Snoek relaxation: strength and time, for nitrogen in bcc iron

I want the delayed elastic response of a bcc crystal whose interstitial atoms reorient under stress. The chain ends with N in Fe rods cut along ⟨100⟩ and ⟨111⟩.

Conventions. The cube edge is a, and x, y, z are the cube axes. The cell holds two host atoms, so the volume per host atom is Ω = a³/2. The mole fraction c is the number of interstitials per host atom. I take c ≪ 1 and ignore interactions between interstitials. Tensile stress is positive, k is the Boltzmann constant, and stress is uniform over the crystal. The interstitials sit on octahedral sites; this is a premise of the model. The tensor λ⁽ᵖ⁾ is the strain per unit mole fraction when all interstitials have orientation p. It does not depend on stress or on c.

PROBLEM 1. What orientations does an octahedral interstitial have, what is its λ-tensor, and what energy does it have in a stress σ?

Solution. I look at the site (a/2, 0, 0). Its two nearest host atoms, (0, 0, 0) and (a, 0, 0), lie at distance a/2 along x. The next four, (a/2, ±a/2, ±a/2), lie at distance a/√2. The x axis through the site is a fourfold axis of the crystal, and I assume that the relaxed defect keeps it. A symmetric tensor with this symmetry is diagonal in the cube axes, with one value λ₁ along x and one value λ₂ along both y and z. I call this an x-defect. The y- and z-defects follow by exchanging axes, so there are three orientations:

λ⁽ᵖ⁾ᵢⱼ = λ₂ δᵢⱼ + Λ δᵢₚ δⱼₚ,  Λ = λ₁ − λ₂.

Let Cₚ be the mole fraction in orientation p, with C_x + C_y + C_z = c. At fixed populations the strain is the elastic strain plus Σₚ Cₚ λ⁽ᵖ⁾. The free energy per volume g obeys dg = −Σᵢⱼ εᵢⱼ dσᵢⱼ at fixed temperature and populations. Integrating from zero stress, I find that the populations contribute −Σₚ Cₚ λ⁽ᵖ⁾:σ, where the colon means the sum over both indices. There are Cₚ/Ω defects of type p per volume, so each one carries the energy

uₚ = −Ω λ⁽ᵖ⁾:σ.

A defect that is elongated along its own axis (Λ > 0) therefore lowers its energy by pointing along a tensile stress.

PROBLEM 2. A uniaxial stress σ acts along the unit vector (n₁, n₂, n₃). Find the equilibrium populations to first order in σ.

Solution. For this stress σᵢⱼ = σ nᵢnⱼ, so Problem 1 gives

uₚ = −Ωσ (λ₂ + Λ nₚ²).

The three orientations have equally many sites, and at c ≪ 1 site blocking drops out. The populations are then Boltzmann weights:

Cₚ = c exp(−uₚ/kT) / Σ_q exp(−u_q/kT).

The λ₂ term is common to all three and cancels. With ū the mean of the three energies and |uₚ − ū| ≪ kT, I expand to first order:

Cₚ − c/3 = −(c/3)(uₚ − ū)/kT.

Because n₁² + n₂² + n₃² = 1, the mean of nₚ² is 1/3. The shift δCₚ = Cₚ − c/3 is

δCₚ = (cΩΛσ/3kT)(nₚ² − 1/3).

The three shifts sum to zero, as they must at fixed c.

PROBLEM 3. Which cubic compliances change when the defects are allowed to reorient, and by how much?

Solution. I write δS for the relaxed compliance minus the unrelaxed one, the latter being measured at frozen populations. The reorientation strain is Σₚ δCₚ λ⁽ᵖ⁾. Since Σₚ δCₚ = 0, the λ₂ part drops out and what is left is diagonal:

εᵢᵢ = Λ δCᵢ (no sum over i).

For a stress along x, Problem 2 gives

δC_x = (2/9) cΩΛσ/kT,  δC_y = δC_z = −(1/9) cΩΛσ/kT.

It is convenient to collect the factors into one compliance,

X = cΩΛ²/kT.

Dividing the strains by σ, I get

δS₁₁ = 2X/9,  δS₁₂ = −X/9,

and from these

δ(S₁₁ − S₁₂) = X/3 = cΩ(λ₁ − λ₂)²/(3kT),
δ(S₁₁ + 2S₁₂) = 0.

The second line says that hydrostatic pressure produces no reorientation strain.

Next I apply a pure shear σ_yz = σ_zy. All λ⁽ᵖ⁾ are diagonal in the cube axes, so λ⁽ᵖ⁾:σ = 0 for each p. No orientation is favoured, no population moves, and

δS₄₄ = 0.

The whole effect sits in S₁₁ − S₁₂.

PROBLEM 4. Find the change of 1/E, with E Young's modulus, for a rod along (n₁, n₂, n₃). Evaluate it for ⟨100⟩ and ⟨111⟩.

Solution. The reorientation strain along the rod is Λ Σₚ δCₚ nₚ². With Problem 2,

δ(1/E) = (X/3) Σₚ (nₚ² − 1/3) nₚ² = (X/3)(Σₚ nₚ⁴ − 1/3).

I define

Γ = n₁²n₂² + n₂²n₃² + n₃²n₁².

Squaring n₁² + n₂² + n₃² = 1 gives Σₚ nₚ⁴ = 1 − 2Γ, and therefore

δ(1/E) = (2/9)(cΩ/kT)(λ₁ − λ₂)² (1 − 3Γ).

I can reach the same place from the compliances. Projecting the strain of a cubic crystal on the rod direction gives

1/E = S₁₁(1 − 2Γ) + 2S₁₂Γ + S₄₄Γ = S₁₁ − 2(S₁₁ − S₁₂ − S₄₄/2)Γ.

Putting in the changes from Problem 3 yields 2X/9 − 2XΓ/3, which is the same expression.

For ⟨100⟩, Γ = 0 and δ(1/E) = 2X/9. For ⟨111⟩, Γ = 1/3 and δ(1/E) = 0. The null along ⟨111⟩ does not need the expansion in σ: there n₁² = n₂² = n₃², so the three energies of Problem 2 coincide at any σ and the Boltzmann populations stay at c/3.

PROBLEM 5. The interstitial jumps between nearest octahedral sites, at rate w to each single neighbour in the unstressed crystal. With what time constant τ do the populations approach equilibrium?

Solution. From the x-site (a/2, 0, 0) the nearest octahedral sites lie at distance a/2:

(a/2, ±a/2, 0), which are two z-sites,
(a/2, 0, ±a/2), which are two y-sites.

Each jump changes the orientation, and each of the two other orientations is reached by two paths. Without stress,

dC_x/dt = −4w C_x + 2w (C_y + C_z).

Using C_y + C_z = c − C_x, I get

dC_x/dt = −6w (C_x − c/3).

The relaxation rate is 6w although the total jump rate is 4w. The extra 2w comes from the return flow: what leaves x raises the populations that feed x.

With stress on, the site energies shift by uₚ and the saddle between p and q shifts by v_pq. The two paths from a site to orientation q are related by inversion through that site. A uniform stress is unchanged by inversion, so both paths have the same v_pq. I take the rate per path as

w exp[(uₚ − v_pq)/kT].

Expanding to first order in stress, with v_pq ≪ kT in magnitude as well, I note that v_pq multiplies the difference of two equal populations c/3 and cancels. What remains is

dCₚ/dt = −6w (δCₚ − δCₚᵉq),  δCₚᵉq = −(c/3)(uₚ − ū)/kT.

The target is the equilibrium shift of Problem 2, and the time constant is the same for all orientations:

τ = 1/(6w).

The mean residence time on a site is 1/(4w) = 3τ/2. After a sudden constant load the reorientation strain along the rod grows as δ(1/E) σ [1 − exp(−t/τ)].

PROBLEM 6. Relate τ to the diffusion coefficient D of the interstitial.

Solution. Every jump has length a/2. The four jumps from any site come in opposite pairs of equal rate, so the mean next displacement is zero whatever the previous jump was. The cross terms in the mean square displacement then average to zero, and after time t, with 4wt jumps on average,

⟨R²⟩ = 4wt (a/2)² = w a² t.

In a cubic crystal D is isotropic and ⟨R²⟩ = 6Dt. Thus D = wa²/6, and with w = 1/(6τ)

D = a²/(36τ).

The jumps that relax the strain are the same ones that carry the atom, so a mechanical time gives a diffusion coefficient once a is known. The premises are nearest-neighbour octahedral jumps and c ≪ 1.

PROBLEM 7. The rod is driven with a uniaxial stress of angular frequency ω. Find the loss tan φ, where φ is the angle by which strain lags stress, and the height of its peak at fixed temperature.

Solution. By Problem 5 the reorientation strain ε′ along the rod obeys

τ dε′/dt = δ(1/E) σ − ε′.

For σ proportional to exp(iωt) this gives ε′ = δ(1/E) σ/(1 + iωτ). I call the unrelaxed modulus E_U and define the relaxation strength

Δ = E_U δ(1/E).

The total strain is

ε = (σ/E_U) [1 + Δ/(1 + iωτ)].

The lag follows from minus the imaginary part over the real part of the bracket:

tan φ = Δ ωτ / (1 + Δ + ω²τ²).

Setting the derivative with respect to ωτ to zero, I find the maximum at

ωτ = √(1 + Δ),  (tan φ)max = Δ/[2√(1 + Δ)].

For Δ ≪ 1 the peak lies at ωτ = 1 and its height is Δ/2, both to leading order in Δ.

PROBLEM 8. A rod meant to lie along ⟨111⟩ is tilted from it by a small angle θ. How much of the relaxation comes back?

Solution. I write the rod direction as

nₚ = cos θ/√3 + sin θ uₚ,

where the vector (u₁, u₂, u₃) now means a unit vector normal to [111], so Σₚ uₚ = 0 and Σₚ uₚ² = 1. In the fourth powers the term linear in sin θ vanishes with Σₚ uₚ, and

Σₚ nₚ⁴ = cos⁴θ/3 + 2 cos²θ sin²θ + O(θ³) = 1/3 + 4θ²/3 + O(θ³).

From Γ = (1 − Σₚ nₚ⁴)/2 I get

1 − 3Γ = 2θ² + O(θ³).

The leading term does not depend on the direction of the tilt. The unrelaxed modulus also depends on direction through Γ, so it differs from its ⟨111⟩ value by order θ². To leading order the strength compared with a ⟨100⟩ rod of the same c and T is

Δ(θ)/Δ₁₀₀ = 2θ² E₁₁₁/E₁₀₀.

PROBLEM 9. Apply this to N in Fe at 300 K with c = 10⁻⁴. Find the relaxation strengths and peak heights for rods along ⟨100⟩ and ⟨111⟩, and the effect of a tilt of 2° from ⟨111⟩.

Solution. For bcc Fe at 300 K I use the compiled values listed by Xianwei Sha (2006):

C₁₁ = 232.2 GPa, C₁₂ = 135.6 GPa, C₄₄ = 117 GPa.

I take them as the unrelaxed constants and let N leave them unchanged. Two more parameters are assumed: a cube edge a = 0.29 nm and a shape factor Λ = λ₁ − λ₂ = 0.8. The strengths below are therefore those of the model.

Inverting the cubic stiffness matrix gives S₁₁ = (C₁₁ + C₁₂)/[(C₁₁ − C₁₂)(C₁₁ + 2C₁₂)], S₁₁ + 2S₁₂ = 1/(C₁₁ + 2C₁₂) and S₄₄ = 1/C₄₄. With the direction formula of Problem 4,

1/E₁₀₀ = S₁₁,
1/E₁₁₁ = (1/3)[1/(C₁₁ + 2C₁₂) + 1/C₄₄].

The unrelaxed moduli come out as

E₁₀₀ = 132 GPa,
E₁₁₁ = 285 GPa.

The volume per host atom is Ω = a³/2 = 0.01219 nm³, and

X = cΩΛ²/kT = 1.88 × 10⁻⁴ GPa⁻¹.

For the ⟨100⟩ rod

δ(1/E) = 2X/9 = 4.19 × 10⁻⁵ GPa⁻¹,
Δ₁₀₀ = 0.00554,
(tan φ)max = 0.00276.

In static terms, waiting much longer than τ lowers Young's modulus from E₁₀₀ to E₁₀₀/(1 + Δ₁₀₀), a drop of 0.728 GPa.

For the ⟨111⟩ rod Δ₁₁₁ = 0, and the Snoek peak is absent. The stiffness of the rod plays no part in this; the zero comes from the factor 1 − 3Γ.

The relative relaxation strength Δ/Δ₁₀₀ is plotted against the angle between the rod and [001], as the rod direction turns through [111] to [110] at fixed c, T and unrelaxed elastic constants. It falls from 1 at [001] to zero at [111], 54.7° away, and rises again to 0.42 at [110].

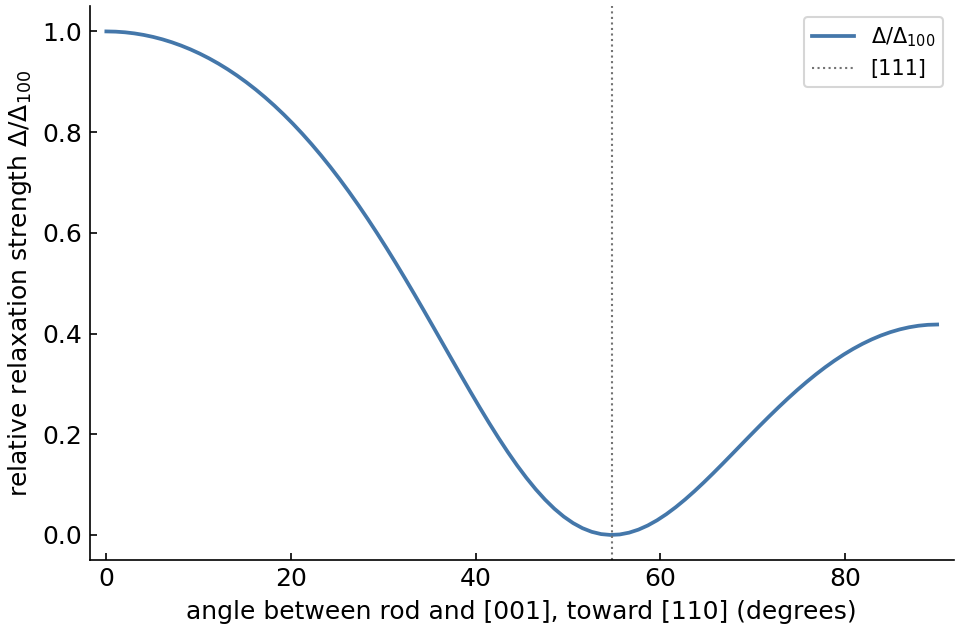

For the tilted rod the leading-order formula of Problem 8 gives Δ(θ)/Δ₁₀₀ = 0.00525. If I keep the full direction formulas and tilt toward [001], the ratio is 0.00536.

I also check the expansion in stress. At an amplitude of 1 MPa along ⟨100⟩ the expansion parameter is ΩΛσ/kT = 0.00236, below one hundredth. The unexpanded Boltzmann populations give the same strength to within one part in a thousand.

The peak height can be read backwards. With h = Δ₁₀₀/2 to leading order,

|λ₁ − λ₂| = 3 √[h kT/(cΩE₁₀₀)].

The strength contains Λ squared, so this reading fixes the size of the shape factor and leaves its sign open.

PROBLEM 10. In this exercise the loss of the same ⟨100⟩ rod, swept in frequency at 300 K, is given to peak at f = 1 Hz. Find the relaxation time, the residence time on a site and the diffusion coefficient. What does the ⟨111⟩ rod say about them?

Solution. The peak condition of Problem 7 is 2πfτ = √(1 + Δ₁₀₀), so

τ = √(1 + Δ₁₀₀)/(2πf) = 0.160 s.

By Problem 5 the mean residence time is 3τ/2 = 0.239 s, and the rate to each single neighbour is w = 1/(6τ) = 1.04 s⁻¹. By Problem 6, with the assumed cube edge,

D = a²/(36τ) = 1.46 × 10⁻²⁰ m²/s.

In the ⟨111⟩ rod the atoms jump with the same unstressed rate w, so D and τ are the same there. Its stress gives the three orientations equal energies, so the jumps leave the populations at c/3 and no delayed strain appears. The pair of rods thus separates the two parts of the result: direction sets the strength through 1 − 3Γ, and the jump rate sets the time through τ = 1/(6w).